\section*{Many-body dispersion and the random-phase approximation}

\textbf{Student.} The many-body dispersion (MBD) energy is a sum of square roots of eigenvalues. The correlation energy of the random-phase approximation (RPA) is a frequency integral of a logarithm. Under what premises are these the same number?

\textbf{Lecturer.} Under three. First, there are $N$ sites at fixed, distinct positions $\mathbf R_i$. Site $i$ holds a distinguishable particle of mass $m_i$ and charge $q_i>0$, bound to an opposite charge at $\mathbf R_i$ by an isotropic harmonic potential of angular frequency $\omega_i$. A displacement $\mathbf x_i$ gives the site a dipole $\boldsymbol\mu_i=q_i\mathbf x_i$. Second, different sites interact instantaneously as point dipoles, and no site acts on itself. Third, the coupled system is stable, meaning that its potential energy is a positive definite quadratic form in the displacements, and it is in its ground state.

\textbf{Student.} I cannot check a single sign until you fix the units and the dipole tensor.

\textbf{Lecturer.} We use SI units and quote polarisabilities as volumes, that is, divided by $4\pi\varepsilon_0$. Let $R_{ij}$ be the distance between two sites and $\mathbf e_{ij}$ the unit vector from $i$ to $j$. The field of dipole $j$ at site $i$ is $T_{ij}\boldsymbol\mu_j/4\pi\varepsilon_0$, with
\begin{equation}
T_{ij}=\frac{3\,\mathbf e_{ij}\mathbf e_{ij}^{\mathsf T}-1}{R_{ij}^3}\quad(i\ne j),\qquad T_{ii}=0 .
\label{eq:T}
\end{equation}
Each block is symmetric and $T_{ij}=T_{ji}$, so the blocks form a real symmetric $3N\times3N$ matrix $T$. I write $\mathrm{Tr}$ for a trace over all $3N$ components and $\mathrm{tr}$ for a trace over three. A dipole in a field $\mathbf F$ has the energy $-\boldsymbol\mu\cdot\mathbf F$. Counting each pair once gives
\begin{equation}
H=\sum_i\left(\frac{\mathbf p_i^2}{2m_i}+\frac12m_i\omega_i^2\mathbf x_i^2\right)
-\frac{1}{8\pi\varepsilon_0}\sum_{i,j}\boldsymbol\mu_i^{\mathsf T}T_{ij}\boldsymbol\mu_j .
\label{eq:H}
\end{equation}

\subsection*{The zero-point shift}

\textbf{Student.} This Hamiltonian is even in the displacements, so every mean dipole vanishes in the ground state. How can the coupling change the energy?

\textbf{Lecturer.} It changes the normal-mode frequencies, and with them the zero-point energy. Balancing the spring against a static field gives the static polarisability of a single site,
\begin{equation}
\alpha_i=\frac{q_i^2}{4\pi\varepsilon_0m_i\omega_i^2}.
\label{eq:alpha0}
\end{equation}
Collect the mass-weighted displacements $\sqrt{m_i}\,\mathbf x_i$ in a vector $\xi$ of length $3N$, with conjugate momentum $P$. Define diagonal matrices $W$ and $D$ with the entries $\omega_i$ and $\omega_i\sqrt{\alpha_i}$, each repeated three times. By Eq.~\eqref{eq:alpha0} the vector of all dipoles is $\mu=\sqrt{4\pi\varepsilon_0}\,D\xi$, and Eq.~\eqref{eq:H} becomes
\begin{equation}
H=\frac12P^{\mathsf T}P+\frac12\xi^{\mathsf T}K\xi,\qquad K=W^2-DTD .
\label{eq:K}
\end{equation}
The matrix $K$ is symmetric and, by the third premise, positive definite. Call its eigenvalues $\Omega_k^2$, with $\Omega_k>0$. The orthogonal transformation that diagonalises $K$, applied to both $\xi$ and $P$, preserves the commutators and the kinetic energy. It leaves $3N$ independent oscillators, each with ground-state energy $\hbar\Omega_k/2$. The MBD energy is defined as the shift from the uncoupled system:
\begin{equation}
E_{\mathrm{MBD}}=\frac\hbar2\left(\sum_{k=1}^{3N}\Omega_k-3\sum_{i=1}^N\omega_i\right).
\label{eq:mbd}
\end{equation}

\subsection*{From square roots to a logarithm}

\textbf{Student.} That expression is complete as it stands, and it contains no frequency integral. Where is one supposed to come from?

\textbf{Lecturer.} From an identity for positive numbers $w$ and $w_0$:
\begin{equation}
\int_0^\infty\ln\frac{w^2+v^2}{w_0^2+v^2}\,dv=\pi\,(w-w_0).
\label{eq:scalar}
\end{equation}
The integral converges because the integrand falls off as $v^{-2}$. Both sides vanish at $w=w_0$. The derivative of the left side with respect to $w$ is $\int_0^\infty2w\,dv/(w^2+v^2)=\pi$, which is the derivative of the right side, so the two sides agree for every $w>0$.

Now pair each $\Omega_k$ with one of the $3N$ diagonal entries of $W$, apply Eq.~\eqref{eq:scalar} to each pair, and add.

\textbf{Student.} But a normal mode can be spread over many sites. Which uncoupled frequency belongs to it?

\textbf{Lecturer.} Any pairing gives the same sum. The logarithms add up to the logarithm of a quotient of two products, and neither product depends on the order of its factors. Each product is a determinant, so
\begin{equation}
E_{\mathrm{MBD}}=\frac{\hbar}{2\pi}\int_0^\infty\ln\frac{\det(K+v^2)}{\det(W^2+v^2)}\,dv .
\label{eq:dets}
\end{equation}

\textbf{Student.} So far $v$ is a dummy variable. Why should I read it as an imaginary frequency?

\textbf{Lecturer.} Drive an uncoupled site with a field $\mathbf Fe^{vt}$, $v>0$, which grows from zero in the remote past. In the convention $e^{-\mathrm i\omega t}$ this field has the frequency $\omega=\mathrm iv$. The mean displacement obeys $m_i(\ddot{\mathbf x}_i+\omega_i^2\mathbf x_i)=q_i\mathbf Fe^{vt}$, and the solution proportional to $e^{vt}$ has the amplitude $q_i\mathbf F/[m_i(\omega_i^2+v^2)]$. The polarisability is therefore
\begin{equation}
\alpha_i(\mathrm iv)=\frac{\alpha_i\omega_i^2}{\omega_i^2+v^2},\qquad
A(\mathrm iv)=D\,(W^2+v^2)^{-1}D ,
\label{eq:A}
\end{equation}
where the diagonal matrix $A$ holds each $\alpha_i(\mathrm iv)$ three times. Written without an argument, $\alpha_i$ remains the static value.

Take the factor $W^2+v^2$ out of $K+v^2$, and move one $D$ with Sylvester's identity $\det(1-XY)=\det(1-YX)$:
\begin{equation}
\frac{\det(K+v^2)}{\det(W^2+v^2)}
=\det\!\left[1-(W^2+v^2)^{-1}DTD\right]
=\det\!\left[1-A(\mathrm iv)T\right].
\label{eq:sylvester}
\end{equation}
With $\ln\det=\mathrm{Tr}\ln$, Eq.~\eqref{eq:dets} turns into
\begin{equation}
E_{\mathrm{MBD}}=\frac{\hbar}{2\pi}\int_0^\infty\mathrm{Tr}\ln\!\left[1-A(\mathrm iv)T\right]dv .
\label{eq:main}
\end{equation}

\textbf{Student.} I object to the last step. For unlike sites $AT$ is not symmetric. If $1-AT$ had a negative or complex eigenvalue, you would have to choose a branch of the logarithm.

\textbf{Lecturer.} It has neither. The matrix $AT$ is similar to the symmetric matrix $M(v)=A^{1/2}TA^{1/2}$, so its eigenvalues $\lambda_k(v)$ are real. Equations~\eqref{eq:K} and \eqref{eq:A} give
\begin{equation}
1-M(v)=(W^2+v^2)^{-1/2}\,(K+v^2)\,(W^2+v^2)^{-1/2}.
\label{eq:M}
\end{equation}
The right side is positive definite because $K$ is. Hence every $\lambda_k(v)<1$, and the trace in Eq.~\eqref{eq:main} is the real number $\sum_k\ln(1-\lambda_k)$. At $v=0$, Eq.~\eqref{eq:M} also gives a test of the third premise: stability is equivalent to the largest eigenvalue of $M(0)$ being less than 1.

\subsection*{The RPA energy}

\textbf{Student.} You have rewritten the MBD energy, but you have not shown that the result is the RPA. Start from the definition of the RPA and get there independently.

\textbf{Lecturer.} Scale the interaction to $sT$, with $0\le s\le1$, and let $A_s(\mathrm iv)$ be the matrix that gives the dipoles, divided by $4\pi\varepsilon_0$, in terms of the applied fields at all sites. The RPA prescribes that each site responds, with its uncoupled polarisability, to the applied field plus the field of the mean induced dipoles:
\begin{equation}
A_s=A+sATA_s,\qquad\text{so that}\qquad A_s=(1-sAT)^{-1}A .
\label{eq:dyson}
\end{equation}
The inverse exists because $s\lambda_k<1$. The RPA correlation energy is defined by inserting this response in the adiabatic-connection formula
\begin{equation}
E_{\mathrm{RPA}}=-\frac{\hbar}{2\pi}\int_0^1ds\int_0^\infty\mathrm{Tr}\left[(A_s-A)T\right]dv .
\label{eq:ac}
\end{equation}
In terms of the eigenvalues of $AT$, the integrand is
\begin{equation}
\mathrm{Tr}\left[(A_s-A)T\right]
=\sum_k\left(\frac{\lambda_k}{1-s\lambda_k}-\lambda_k\right)
=\sum_k\frac{s\lambda_k^2}{1-s\lambda_k}.
\label{eq:integrand}
\end{equation}
No term is negative, so Tonelli's theorem lets us do the $s$ integral first. Each term gives $-\ln(1-\lambda_k)-\lambda_k$, and therefore
\begin{equation}
E_{\mathrm{RPA}}=\frac{\hbar}{2\pi}\int_0^\infty\mathrm{Tr}\left[\ln(1-AT)+AT\right]dv .
\label{eq:rpa}
\end{equation}

\textbf{Student.} That has one term more than Eq.~\eqref{eq:main}.

\textbf{Lecturer.} The extra term is $\mathrm{Tr}(AT)=\sum_i\alpha_i(\mathrm iv)\,\mathrm{tr}\,T_{ii}$, which is zero because no site acts on itself. Thus
\begin{equation}
E_{\mathrm{RPA}}=E_{\mathrm{MBD}} .
\label{eq:equal}
\end{equation}
Equations~\eqref{eq:ac} and \eqref{eq:integrand} show in addition that this energy is negative for $N\ge2$, since $T$ is then nonzero and some $\lambda_k$ differs from zero.

\textbf{Student.} Now I am suspicious. Equation~\eqref{eq:mbd} came from diagonalising the Hamiltonian, whereas Eq.~\eqref{eq:dyson} is a mean-field prescription. How can a mean field recover an energy that comes from fluctuations?

\textbf{Lecturer.} We can derive both Eq.~\eqref{eq:dyson} and Eq.~\eqref{eq:ac} from the Hamiltonian. At coupling $s$ the force matrix is $K_s=W^2-sDTD=(1-s)W^2+sK$, a weighted mean of positive definite matrices, so it is positive definite too. Applied fields $Fe^{vt}$ add $-\mu^{\mathsf T}Fe^{vt}$ to $H$. The Heisenberg equations are linear, so their expectation values close without any factorisation:
\begin{equation}
\frac{d^2\langle\xi\rangle}{dt^2}+K_s\langle\xi\rangle=\sqrt{4\pi\varepsilon_0}\,DF\,e^{vt}.
\label{eq:motion}
\end{equation}
The solution proportional to $e^{vt}$ gives the response of the coupled system,
\begin{equation}
A_s=D\,(K_s+v^2)^{-1}D,\qquad A_s^{-1}=A^{-1}-sT .
\label{eq:response}
\end{equation}
Multiplying the second form by $A$ on the left and by $A_s$ on the right reproduces Eq.~\eqref{eq:dyson}.

The same response fixes the fluctuations. In the ground state the normal coordinates are uncorrelated, and one of frequency $\Omega$ has the variance $\hbar/2\Omega=(\hbar/\pi)\int_0^\infty dv/(\Omega^2+v^2)$. Transforming back to the sites gives
\begin{equation}
\frac{\langle\mu\mu^{\mathsf T}\rangle_s}{4\pi\varepsilon_0}
=\frac\hbar2\,DK_s^{-1/2}D=\frac\hbar\pi\int_0^\infty A_s(\mathrm iv)\,dv .
\label{eq:fdt}
\end{equation}
The ground state is nondegenerate, so the Hellmann--Feynman theorem applies to its energy $E(s)$:
\begin{equation}
\frac{dE}{ds}=-\frac{\langle\mu^{\mathsf T}T\mu\rangle_s}{8\pi\varepsilon_0}
=-\frac{\hbar}{2\pi}\int_0^\infty\mathrm{Tr}(A_sT)\,dv .
\label{eq:hf}
\end{equation}
Integrate from $s=0$ to $s=1$ and use $\mathrm{Tr}(AT)=0$, and you have Eq.~\eqref{eq:ac}. Under our three premises, then, the RPA omits nothing from the ground-state energy shift.

\subsection*{Pairs and triples}

\textbf{Student.} If this is a dispersion energy, it should contain an attraction proportional to $R^{-6}$. I do not see one.

\textbf{Lecturer.} Expand the logarithm with $\ln(1-\lambda)=-\sum_{n\ge1}\lambda^n/n$. The first-order term is the vanishing trace of $AT$, which leaves
\begin{equation}
E_{\mathrm{MBD}}=\sum_{n=2}^\infty E_n,\qquad
E_n=-\frac{\hbar}{2\pi n}\int_0^\infty\mathrm{Tr}\left[(AT)^n\right]dv .
\label{eq:series}
\end{equation}

\textbf{Student.} Wait. Stability says $\lambda_k<1$. It does not say $\lambda_k>-1$, and your series diverges for $\lambda<-1$.

\textbf{Lecturer.} Correct: for the series we add a fourth premise, $\rho<1$, where $\rho$ is the largest absolute eigenvalue of $M(0)$. We have $M(v)=SM(0)S$, with $S$ diagonal and with entries $\omega_i/\sqrt{\omega_i^2+v^2}$. The squared spectral norm of $S$ is $f(v)=\omega_{\max}^2/(\omega_{\max}^2+v^2)\le1$, where $\omega_{\max}$ is the largest $\omega_i$. It follows that $|\lambda_k(v)|\le\rho f(v)$, and so
\begin{equation}
\left|\mathrm{Tr}\left[(AT)^n\right]\right|\le3N\rho^nf(v).
\label{eq:bound}
\end{equation}
Since $f$ is integrable and $\sum_n\rho^n/n$ is finite, dominated convergence justifies integrating term by term.

For $n=2$ the trace runs from a site $i$ to another site $j$ and back, so each pair occurs twice. The block $T_{ij}$ has the eigenvalue $2/R_{ij}^3$ along $\mathbf e_{ij}$ and the eigenvalue $-1/R_{ij}^3$ twice across it. Hence $\mathrm{tr}\,T_{ij}^2=6/R_{ij}^6$, and
\begin{equation}
\mathrm{Tr}\left[(AT)^2\right]=12\sum_{i<j}\frac{\alpha_i(\mathrm iv)\,\alpha_j(\mathrm iv)}{R_{ij}^6}.
\label{eq:trace2}
\end{equation}
The prefactor $-\hbar/4\pi$ turns this into your attraction:
\begin{equation}
E_2=-\sum_{i<j}\frac{C_6^{ij}}{R_{ij}^6},\qquad
C_6^{ij}=\frac{3\hbar}{\pi}\int_0^\infty\alpha_i(\mathrm iv)\,\alpha_j(\mathrm iv)\,dv .
\label{eq:C6}
\end{equation}
By partial fractions, the integral of $1/[(\omega_i^2+v^2)(\omega_j^2+v^2)]$ is $\pi/[2\omega_i\omega_j(\omega_i+\omega_j)]$, and this extends to equal frequencies by continuity. The result is London's formula,
\begin{equation}
C_6^{ij}=\frac32\,\hbar\,\alpha_i\alpha_j\,\frac{\omega_i\omega_j}{\omega_i+\omega_j}.
\label{eq:london}
\end{equation}

\textbf{Student.} Every term in Eq.~\eqref{eq:series} has a minus sign in front. Does that not make the third order attractive too?

\textbf{Lecturer.} The trace has a sign of its own. A closed path of three steps with $T_{ii}=0$ visits three distinct sites. Each triple occurs in six orders, which give equal traces because a trace is unchanged by cyclic permutation and by transposition:
\begin{equation}
\mathrm{Tr}\left[(AT)^3\right]=6\sum_{i<j<l}\alpha_i(\mathrm iv)\,\alpha_j(\mathrm iv)\,\alpha_l(\mathrm iv)\,
\mathrm{tr}\left(T_{ij}T_{jl}T_{li}\right).
\label{eq:trace3}
\end{equation}
Let $c_i$, $c_j$, $c_l$ be the cosines of the interior angles of the triangle. The unit vectors $\mathbf e_{ij}$, $\mathbf e_{jl}$, $\mathbf e_{li}$ run head to tail around it, so $\mathbf e_{ij}\cdot\mathbf e_{jl}=-c_j$, and likewise at the other corners. Multiply out the three numerators from Eq.~\eqref{eq:T}. The product of all three dyads has the trace $-27c_ic_jc_l$. The products of two dyads give $-9(c_i^2+c_j^2+c_l^2)$, the single dyads give $9$, and the unit matrices give $-3$. Angles that sum to $\pi$ satisfy $c_i^2+c_j^2+c_l^2=1-2c_ic_jc_l$, so
\begin{equation}
\mathrm{tr}\left(T_{ij}T_{jl}T_{li}\right)
=\frac{-27c_ic_jc_l-9(1-2c_ic_jc_l)+6}{R_{ij}^3R_{jl}^3R_{li}^3}
=-\frac{3\,(1+3c_ic_jc_l)}{R_{ij}^3R_{jl}^3R_{li}^3}.
\label{eq:angles}
\end{equation}
The numerical factors combine as $(-\hbar/6\pi)\times6\times(-3)=3\hbar/\pi$, and we obtain the Axilrod--Teller--Muto energy
\begin{equation}
\begin{aligned}
E_3&=\sum_{i<j<l}C_9^{ijl}\,\frac{1+3c_ic_jc_l}{R_{ij}^3R_{jl}^3R_{li}^3},\\
C_9^{ijl}&=\frac{3\hbar}{\pi}\int_0^\infty\alpha_i(\mathrm iv)\,\alpha_j(\mathrm iv)\,\alpha_l(\mathrm iv)\,dv .
\end{aligned}
\label{eq:C9}
\end{equation}
The coefficient $C_9^{ijl}$ is positive. The angular factor is $11/8$ for an equilateral triangle, which is repulsive, and $-2$ for three sites on a line, which is attractive.

\textbf{Student.} Then is $E_n$ the $n$-body energy?

\textbf{Lecturer.} It is the term of order $n$ in the coupling. From $n=4$ onward a path can revisit a site. The path $i\to j\to i\to j\to i$, for example, puts a two-body term proportional to $R_{ij}^{-12}$ into $E_4$.

\subsection*{A simple cubic block of CH$_4$-like oscillators}

\textbf{Student.} Show me both routes on one lattice, and how much the pair sum misses there.

\textbf{Lecturer.} Take a $3\times3\times3$ block of a simple cubic lattice, so that $N=27$, with one oscillator standing for each CH$_4$-like molecule. We assume the model parameters $\alpha=2.6$~\AA$^3$ and $\hbar\omega=15$~eV at every site, and an assumed lattice constant $a=4$~\AA. All the numbers that follow belong to this finite model block.

Let $t_k$ be the eigenvalues of the dimensionless $81\times81$ matrix $a^3T$, and put $g=\alpha/a^3=0.0406$ and $u=v/\omega$. For identical sites $W$, $D$ and $A$ are multiples of the unit matrix, so $\Omega_k=\omega\sqrt{1-gt_k}$ and $\lambda_k=gt_k/(1+u^2)$. Equations~\eqref{eq:mbd} and \eqref{eq:rpa} become
\begin{equation}
\begin{aligned}
E_{\mathrm{MBD}}&=\frac{\hbar\omega}{2}\sum_k\left(\sqrt{1-gt_k}-1\right),\\
E_{\mathrm{RPA}}&=\frac{\hbar\omega}{2\pi}\int_0^\infty\sum_k\ln\left(1-\frac{gt_k}{1+u^2}\right)du ,
\end{aligned}
\label{eq:block}
\end{equation}
and the terms of the series are
\begin{equation}
E_n=-\frac{\hbar\omega J_n}{2\pi n}\,g^n\sum_kt_k^n,\qquad
J_n=\int_0^\infty\frac{du}{(1+u^2)^n}.
\label{eq:En}
\end{equation}
Integration by parts gives $J_{n+1}=J_n(2n-1)/2n$. Starting from $J_1=\pi/2$, we find $J_2=\pi/4$, $J_3=3\pi/16$ and $J_4=5\pi/32$. Equations~\eqref{eq:C6} and \eqref{eq:C9} then give $C_6=\frac34\hbar\omega\alpha^2=76.0$~eV\,\AA$^6$ and $C_9=\frac9{16}\hbar\omega\alpha^3=148$~eV\,\AA$^9$.

Diagonalisation gives eigenvalues from $t_{\min}=-7.13$ to $t_{\max}=4.31$. Thus $gt_{\max}=0.175$ and $\rho=g|t_{\min}|=0.290$ are both below 1: the block is stable and the series converges. The energies per site are these:
\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Energy per site (meV)\\
\hline
$E_2$, pair sum & $-45.025$\\
$E_3$, triple sum & $1.332$\\
$E_4$ & $-0.551$\\
$E_2+E_3+E_4$ & $-44.244$\\
$E_{\mathrm{MBD}}$, sum over modes & $-44.197$\\
$E_{\mathrm{RPA}}$, numerical integral & $-44.197$\\
\hline
\end{tabular}
\end{center}
The last two entries agree, as Eq.~\eqref{eq:equal} requires. The pair sum overestimates the binding by $1.9$\,\%. The third order is repulsive, and the fourth is attractive and smaller in magnitude.

\textbf{Student.} All of those entries came from the same eigenvalues. Do the sums over actual pairs and triangles agree with them?

\textbf{Lecturer.} With distances in units of $a$, the sum of $R_{ij}^{-6}$ over the pairs of the block is $S_6=65.476$. The sum of the geometric factor in Eq.~\eqref{eq:C9} over its triples is $S_9=63.586$. Per site these give $-C_6S_6/Na^6=-45.025$~meV and $C_9S_9/Na^9=1.332$~meV, the first two entries of the table.

\textbf{Student.} And does your fourth premise ever exclude a block that the third allows?

\textbf{Lecturer.} It does, because $|t_{\min}|>t_{\max}$. Reduce $a$ in the model at fixed $\alpha$. The block stays stable for $a>(\alpha t_{\max})^{1/3}=2.24$~\AA, but $\rho$ exceeds 1 for $a<(\alpha|t_{\min}|)^{1/3}=2.65$~\AA. Between these two spacings, $g^n\sum_kt_k^n$ grows geometrically in magnitude, while the ratio of successive coefficients $J_n/n$ in Eq.~\eqref{eq:En} is $(2n-1)/(2n+2)$, which tends to 1. The series therefore diverges in that interval, whereas the mode sum and the frequency integral in Eq.~\eqref{eq:block} remain finite and equal.

The coupling $g=\alpha/a^3$ alone fixes the ratio of each energy to the pair sum $E_2$ of this block, so the figure plots against $g$ that ratio for the mode sum (points) and for the series cut after the third and fourth orders (curves). At weak coupling, as at our $g=0.0406$, the pair sum overestimates the binding and the fourth-order curve follows the mode sum closely. The mode sum passes smoothly through $g=0.140$, where the series stops converging, and stays finite up to the stability limit $g=0.232$.

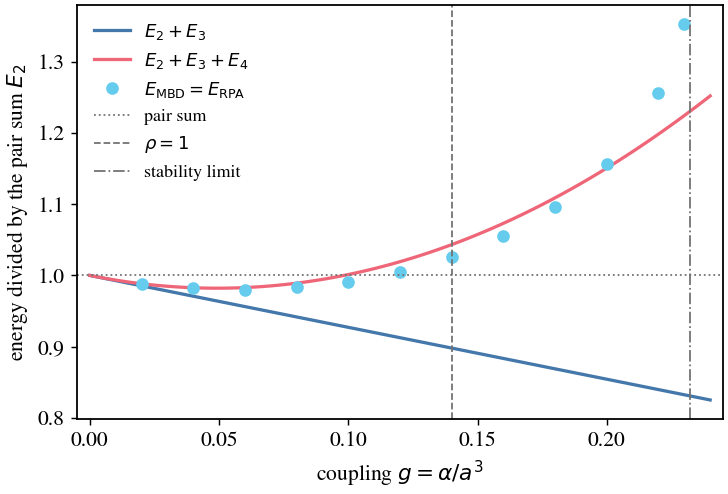

